\paragraph{Question.} A model metal line consists of point ions of charge $Ze$ on bcc sites in a rigid uniform electron background. The assumed values are $Z=3$ and an ion density $n$ of 6 × 10²² cm$^{-3}$. How does the electrostatic energy per ion, $u=U/N$, respond to each of these changes, made one at a time?
\begin{enumerate}
\item[(a)] $n$ is multiplied by 1.1 at fixed $Z$.
\item[(b)] $Z$ becomes 4 at fixed electron density $Zn$.
\item[(c)] Each ion becomes a uniformly charged ball of assumed radius $s=0.5$ Å, with its self-energy left out of $u$.
\item[(d)] The sites are rearranged at fixed $n$ and $Z$.
\end{enumerate}
Write $\kappa=Z^2e^2/(4\pi\varepsilon_0)$ and $a=(3/4\pi n)^{1/3}$.

\paragraph{Comment 1: what smearing costs.} Spread every ion over a ball of radius $b$. Per unit charge, and without the factor $1/4\pi\varepsilon_0$, the ball's potential is
\begin{equation}
\phi_b(r)=\frac{3}{2b}-\frac{r^2}{2b^3}\quad(r<b),\qquad \phi_b(r)=\frac1r\quad(r\ge b).
\end{equation}
Since $\phi_b\le 1/r$, smearing both members of an ion pair cannot raise their repulsion, even if the balls overlap. The attraction to the background weakens, per ion, by at most
\begin{equation}
\kappa n\int_0^b\left(\frac1r-\phi_b\right)4\pi r^2\,dr=\frac{3\kappa b^2}{10a^3}.
\end{equation}

\paragraph{Comment 2: where positivity enters.} The full Coulomb energy of the smeared ions and background is non-negative, because the kernel's Fourier transform is proportional to $1/k^2$. It includes a self-energy $3\kappa/(5b)$ per ion, which $U$ lacks. Hence, for any configuration,
\begin{equation}
u\ge-\kappa\left(\frac{3}{5b}+\frac{3b^2}{10a^3}\right).
\end{equation}
The bracket is smallest at $b=a$, so $u\ge-\frac{9}{10}\,\kappa/a$.

\paragraph{Comment 3: the infinite crystal.} Build the domain from Wigner--Seitz cells. Cubic symmetry removes each neutral cell's dipole and quadrupole, so distant cells interact as $R^{-9}$ and $u$ converges. With sites $\mathbf R$, reciprocal vectors $\mathbf G$ and any $\eta>0$, Ewald's sum gives
\begin{equation}
\frac{u}{\kappa}=\sum_{\mathbf R\ne0}\frac{\operatorname{erfc}(\eta R)}{2R}+2\pi n\sum_{\mathbf G\ne0}\frac{e^{-G^2/4\eta^2}}{G^2}-\frac{\eta}{\sqrt\pi}-\frac{\pi n}{2\eta^2}.
\end{equation}
Thus $u=-A\kappa/a$, with $A=0.895929$ for bcc. The bcc energy lies 0.45 percent above the bound.

\paragraph{Reasoning.}
\begin{enumerate}
\item[(a)] Compression shortens $a$. Both $u$ and its bound deepen as $n^{1/3}$.
\item[(b)] Now $n\propto1/Z$, so $a\propto Z^{1/3}$. The factor $Z^2$ outweighs this dilution, and both energies deepen as $Z^{5/3}$.
\item[(c)] The balls do not overlap and each lies inside its own cell. Ion--ion terms stay fixed, while the background attraction weakens by the full integral of Comment 1. Therefore $u$ rises by $3\kappa s^2/(10a^3)$.
\item[(d)] The bound stays put. It permits a fall of at most $(\frac{9}{10}-A)\kappa/a$, but sets no such limit on a rise.
\end{enumerate}

\paragraph{Calculation.} Initially $u=-73.3$ eV. The changes are:

\begin{tabular}{ll}
\hline
Change & $\Delta u$ (eV)\\
\hline
(a) compression & $-2.37$\\
(b) higher charge & $-45.1$\\
(c) finite ion radius & $+2.44$\\
(d) largest fall allowed by the bound & $-0.333$\\
(d) simple cubic sites & $+1.30$\\
\hline
\end{tabular}

For simple cubic sites, Ewald's sum gives $A=0.880059$, so this rearrangement raises the energy.

The energy per ion, in units of $\kappa/a$, is plotted against the smearing radius $b/a$: the curve is the lower bound of Comment 2, and the horizontal lines are the energies of point ions on bcc and simple cubic sites. In these units the plot is the same for every $n$ and $Z$. The bound is highest at $b=a$, where it comes just below the bcc energy, while the simple cubic energy lies clearly higher.

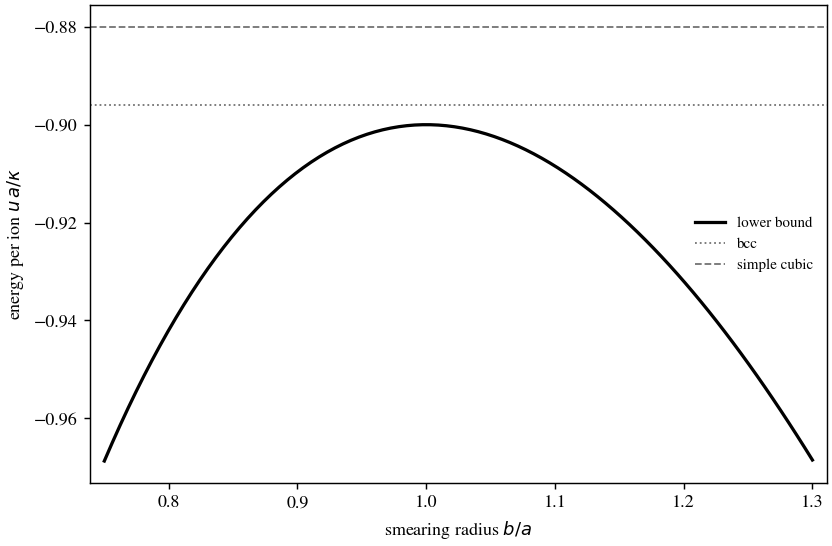

